# Thickness dependence of a porous semiconductor gas sensor

## What is being claimed

**Student:** A porous oxide film is exposed to a target gas, and its resistance falls. I would expect a thicker film to give a bigger response, because it contains more sensing material. Your formula says the opposite:

$$S\equiv\frac{R_{\rm air}}{R_{\rm gas}}=1+a c_s\,\frac{\tanh m}{m},\qquad m=L\sqrt{\frac{k}{D}} .$$

**Lecturer:** Here $L$ is the film thickness, $c_s$ the gas concentration at the open surface, $D$ the diffusion coefficient in the pores, $k$ the first-order consumption rate, and $a$ the coefficient that links conductivity to concentration. We will derive the formula, and then return to your objection, because part of it is right. First, the premises.

1. The film occupies $0\le x\le L$. The substrate is at $x=0$ and the open surface at $x=L$. Concentration varies with $x$ alone.
2. Straight pores of uniform cross-section run from the surface to the substrate. Molecules in them collide with the walls and not with each other, so transport is Knudsen diffusion with a constant $D$.
3. The gas is consumed at the rate $kc$ per unit pore volume, with the same $k$ at every depth.
4. The concentrations are steady.
5. The substrate neither passes nor consumes gas. At the open surface the concentration is held at $c_s$.
6. The local conductivity is $\sigma(x)=\sigma_0[1+a\,c(x)]$ with $a>0$. The conductivity in air, $\sigma_0$, is the same at every depth.
7. The two electrodes are end faces that cover the full thickness of the film. No current leaves through the top or the bottom.
8. Temperature and all other gas components are the same in the two resistance readings.

Concentrations are amounts per volume of pore gas, and $a$ has the inverse unit, so $a c_s$ is a pure number.

## The balance in a thin slice

**Student:** Why does the porosity not appear? Gas moves through the pores, not through the whole film.

**Lecturer:** Let $A$ be the open pore area in a plane parallel to the substrate. Count the flux $J$ as positive in the direction of increasing $x$, and take a slice between $x$ and $x+dx$. In the steady state, what enters minus what leaves equals what is consumed:

$$A J(x)-A J(x+dx)=k\,c(x)\,A\,dx .$$

The area $A$ is a common factor and cancels. Dividing by $A\,dx$ and letting $dx\to0$ gives

$$-\frac{dJ}{dx}=k c .$$

Fick's law in the pores is $J=-D\,dc/dx$. Inserting it, with $D$ constant, gives

$$D\frac{d^2c}{dx^2}=k c .$$

The cancellation relies on one convention: $D$ refers to flux per pore area, and $k$ refers to consumption per pore volume. If one of them were referred to the whole film and the other to the pores, the ratio $k/D$ would acquire a spurious factor of the porosity.

**Student:** Could the sign be the other way round? Consumption removes gas, so I would have put a minus sign in front of $kc$.

**Lecturer:** The minus sign belongs to the time-dependent balance,

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-kc .$$

Setting the left side to zero moves $kc$ across and makes it positive. The profile therefore has positive curvature wherever gas is present: diffusion must bring more into each slice than it carries out.

## Solving for the profile

**Lecturer:** Define $q=\sqrt{k/D}$, which has the unit of an inverse length. The equation becomes $c''=q^2c$, and its general solution is

$$c(x)=A_1\cosh(qx)+A_2\sinh(qx).$$

Two conditions fix the two constants.

**Student:** The one at the surface is clear. But why is the concentration at the substrate not zero? The gas has been consumed on the way down.

**Lecturer:** Nothing in the premises sets it to zero. Premise 5 says that no gas crosses the plane $x=0$ and none is consumed on it. The flux there must vanish, so the slope vanishes:

$$c'(0)=qA_2=0\quad\Rightarrow\quad A_2=0 .$$

The surface condition then gives $A_1\cosh(qL)=c_s$. Since $\cosh(qL)$ is at least 1, we may divide by it. With $m=qL$,

$$c(x)=c_s\,\frac{\cosh(mx/L)}{\cosh m}.$$

At the substrate this leaves $c(0)=c_s/\cosh m$, which is positive for every finite $m$.

**Student:** What does $m$ mean, apart from being a convenient abbreviation?

**Lecturer:** Write it as

$$m^2=\frac{L^2/D}{1/k}.$$

The numerator is a diffusion time across the film, and the denominator is the mean lifetime of a molecule against consumption. A larger $m$ means that consumption acts more strongly during the passage through the film.

## Why the layers add in parallel

**Student:** Now the electrical part. You have a stack of layers with different resistivities. I would add their resistances.

**Lecturer:** That would be right if the current crossed the stack from top to bottom. Here it runs along the layers. Let $z$ run from one electrode to the other, let $\ell$ be their separation, $w$ the film width and $V$ the applied voltage. Try the potential

$$\phi(z)=V\left(1-\frac z\ell\right).$$

It takes the required constant value on each electrode. The current density has the components

$$j_z=\sigma(x)\frac V\ell,\qquad j_x=0,\qquad j_y=0 .$$

Since $\sigma$ does not depend on $z$, we have $\partial j_z/\partial z=0$, so charge is conserved everywhere. No current crosses the top, the bottom or the sides. The trial potential meets all conditions of the steady conduction problem, whose solution is unique for positive conductivity.

**Student:** So the field is uniform even though the conductivity is not?

**Lecturer:** Yes, because every layer spans the same two electrodes. The total current is the sum over the layers:

$$I=w\int_0^L j_z\,dx=\frac{wV}{\ell}\int_0^L\sigma(x)\,dx .$$

Dividing by $V$ gives the conductance in gas,

$$G_{\rm gas}=\frac{w\sigma_0}{\ell}\int_0^L[1+a c(x)]\,dx .$$

In air $c=0$, so $G_{\rm air}=w\sigma_0L/\ell$. Resistance is the inverse of conductance, hence

$$S=\frac{R_{\rm air}}{R_{\rm gas}}=\frac{G_{\rm gas}}{G_{\rm air}}
=1+\frac aL\int_0^L c(x)\,dx .$$

The width, the electrode separation and $\sigma_0$ have all cancelled. What remains is the depth average of the concentration.

**Student:** Would electrodes underneath the film give the same formula?

**Lecturer:** The proof does not cover them. Current would have to cross lower layers to reach upper ones, so $j_x$ would not vanish throughout the film. Premise 7 removes that crossing.

## The average and an independent check

**Lecturer:** Substitute $u=x/L$ in the remaining integral:

$$\frac1L\int_0^L c(x)\,dx
=\frac{c_s}{\cosh m}\int_0^1\cosh(mu)\,du
=\frac{c_s}{\cosh m}\,\frac{\sinh m}{m}
=c_s\frac{\tanh m}{m}.$$

Inserting this average gives

$$\boxed{S=1+a c_s\,\frac{\tanh m}{m},\qquad m=L\sqrt{\frac kD}}$$

**Student:** I would like to see it confirmed without that integral.

**Lecturer:** Use conservation of gas. In the steady state, the amount entering through the surface per pore area equals the amount consumed below it:

$$D\,c'(L)=k\int_0^L c(x)\,dx .$$

The slope at the surface is $c'(L)=c_s(m/L)\tanh m$. Therefore

$$\frac1L\int_0^L c\,dx=\frac{D c_s m\tanh m}{kL^2}=c_s\frac{\tanh m}{m},$$

where the last step uses $kL^2/D=m^2$. The average now follows from a derivative and a balance, and it agrees.

## Back to the objection

**Student:** Then let me press my first point. More material must give more signal.

**Lecturer:** It depends on which signal you mean. The absolute gain in conductance is

$$G_{\rm gas}-G_{\rm air}=\frac{w\sigma_0}{\ell}\,a c_sL\frac{\tanh m}{m}
=\frac{w\sigma_0}{\ell}\,a c_s\sqrt{\frac Dk}\,\tanh m .$$

At fixed $D$ and $k$ this increases with thickness, as you expected. It approaches a ceiling, because $\tanh m\to1$. The conductance in air, however, grows in proportion to $L$ without a ceiling. The ratio $S$ compares the two.

**Student:** That explains very thick films. Does the ratio fall at every thickness, or could it rise first?

**Lecturer:** Differentiate the factor that carries the thickness:

$$\frac{d}{dm}\left(\frac{\tanh m}{m}\right)
=\frac{m-\sinh m\cosh m}{m^2\cosh^2m}
=\frac{2m-\sinh 2m}{2m^2\cosh^2m}.$$

The power series of $\sinh 2m$ starts with $2m$, and all its further terms are positive for $m>0$. The numerator is therefore negative, and $S$ falls at every thickness when $a$, $c_s$, $k$ and $D$ are held fixed and positive.

**Student:** And the two ends of the range?

**Lecturer:** For small $m$, the series $\tanh m=m-m^3/3+\dots$ gives

$$S=1+a c_s\left(1-\frac{m^2}{3}+\dots\right).$$

As $m\to0$ the film is filled uniformly with gas, and $S\to1+a c_s$. For large $m$, $\tanh m\to1$ and

$$S-1\;\to\;\frac{a c_s}{m}=\frac{a c_s}{L}\sqrt{\frac Dk}.$$

In that limit the relative gain in conductance is inversely proportional to the thickness.

The full result leaves the level of uniform filling and bends down onto the thick-film line $1/m$, falling all the way. The plot shows $(S-1)/(a c_s)=\tanh m/m$ against $m$, which is proportional to the thickness when $k$ and $D$ are held fixed. The two limits cross at $m=1$, where the full result is 0.762.

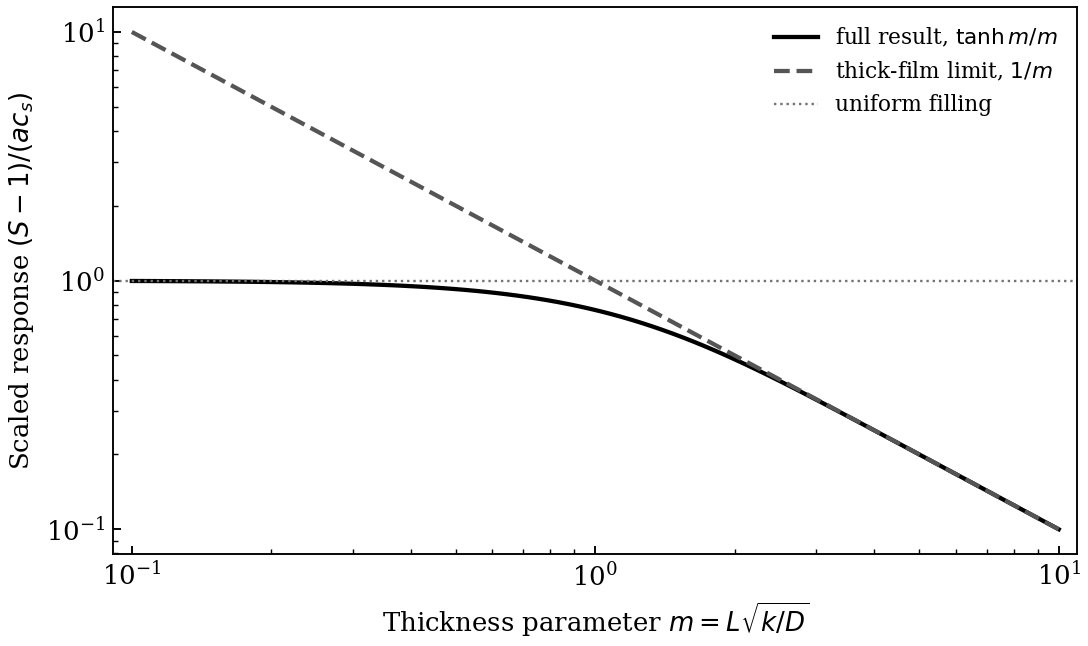

## What this does to an interlock

**Student:** Suppose an interlock closes a gas valve when $S$ reaches a set value $S^*$. Does the thickness matter there?

**Lecturer:** Solve the boxed result for the surface concentration at which the set value is reached:

$$c^*=\frac{S^*-1}{a}\,\frac{m}{\tanh m}.$$

Since $\tanh m/m$ decreases with $m$, its inverse increases. With the same set value, a thicker film trips at a higher concentration. So does a film in which $k$ has risen while $a$ and $D$ have stayed the same.

If someone chooses $S^*=1+a c_0$, assuming that a gas concentration $c_0$ fills the film uniformly, the actual trip concentration is

$$c^*=c_0\,\frac{m}{\tanh m}.$$

The coefficient $a$ has dropped out. The relative error in the trip point, $c^*/c_0-1$, depends on $m$ alone.

## Where the Knudsen coefficient comes from

**Student:** So far $D$ has been a symbol. What sets its value?

**Lecturer:** For long cylindrical pores of radius $r$ with diffuse scattering at the walls, Knudsen's law gives

$$D=\frac{2r}{3}\,\bar v,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi M}},$$

where $M$ is the mass of one molecule and $\bar v$ its mean thermal speed. We apply this law with a probability of consumption per wall collision that is much smaller than 1.

**Student:** Can that probability be checked once $k$ has been chosen?

**Lecturer:** Yes. Kinetic theory gives $c\bar v/4$ collisions per wall area and time. A cylinder has the wall area $2/r$ per volume, so each molecule makes $\bar v/(2r)$ wall collisions per unit time. If consumption takes place at the walls, its probability per collision is

$$\gamma=\frac{k}{\bar v/(2r)}=\frac{2rk}{\bar v}.$$

A chosen $k$ that made $\gamma$ larger than 1 would contradict the picture of wall consumption.

## Numerical illustration

**Student:** Then let us put in a tin dioxide film that senses hydrogen.

**Lecturer:** Take a thickness of 300 nm, a temperature of 350 °C, a total pressure of 100 kPa and a hydrogen mole fraction of 1000 ppm at the film surface. The molecular mass is 2.016 amu. Three parameters are assumed for a model film: a pore radius of 3 nm, a consumption rate of 2 × 10⁸ s⁻¹ and a conductivity coefficient of 1000 m³/mol. The results below therefore belong to this model and are not measured properties of tin dioxide.

With the zero of the Celsius scale at 273.15 K, the absolute temperature is 623.15 K. The steps are:

| Quantity | Formula | Value |
|---|---|---|
| Mean thermal speed | $\bar v=\sqrt{8k_BT/(\pi M)}$ | 2560 m/s |
| Knudsen coefficient | $D=2r\bar v/3$ | 5.12 × 10⁻⁶ m²/s |
| Consumption probability | $\gamma=2rk/\bar v$ | 4.69 × 10⁻⁴ |
| Thickness parameter | $m=L\sqrt{k/D}$ | 1.88 |
| Averaging factor | $\tanh m/m$ | 0.509 |
| Surface concentration, ideal gas | $c_s=yp/(RT)$ | 0.0193 mol/m³ |
| Response to a uniform filling | $1+a c_s$ | 20.3 |
| Response of the film | $1+a c_s\tanh m/m$ | 10.8 |

In the table, $y$ is the mole fraction, $p$ the total pressure and $R$ the gas constant. The probability $\gamma$ lies below one thousandth, in line with the condition set for Knudsen's law.

**Student:** And the interlock, if its set value had been calculated for a uniform filling at 1000 ppm?

**Lecturer:** The set value would be $S^*=$ 20.3. Keeping the linear conductivity law up to the trip point, the film reaches this value at a mole fraction of $y\,m/\tanh m=$ 1970 ppm. For this model film, consumption inside the pores thus raises the trip point by a factor of 1.97.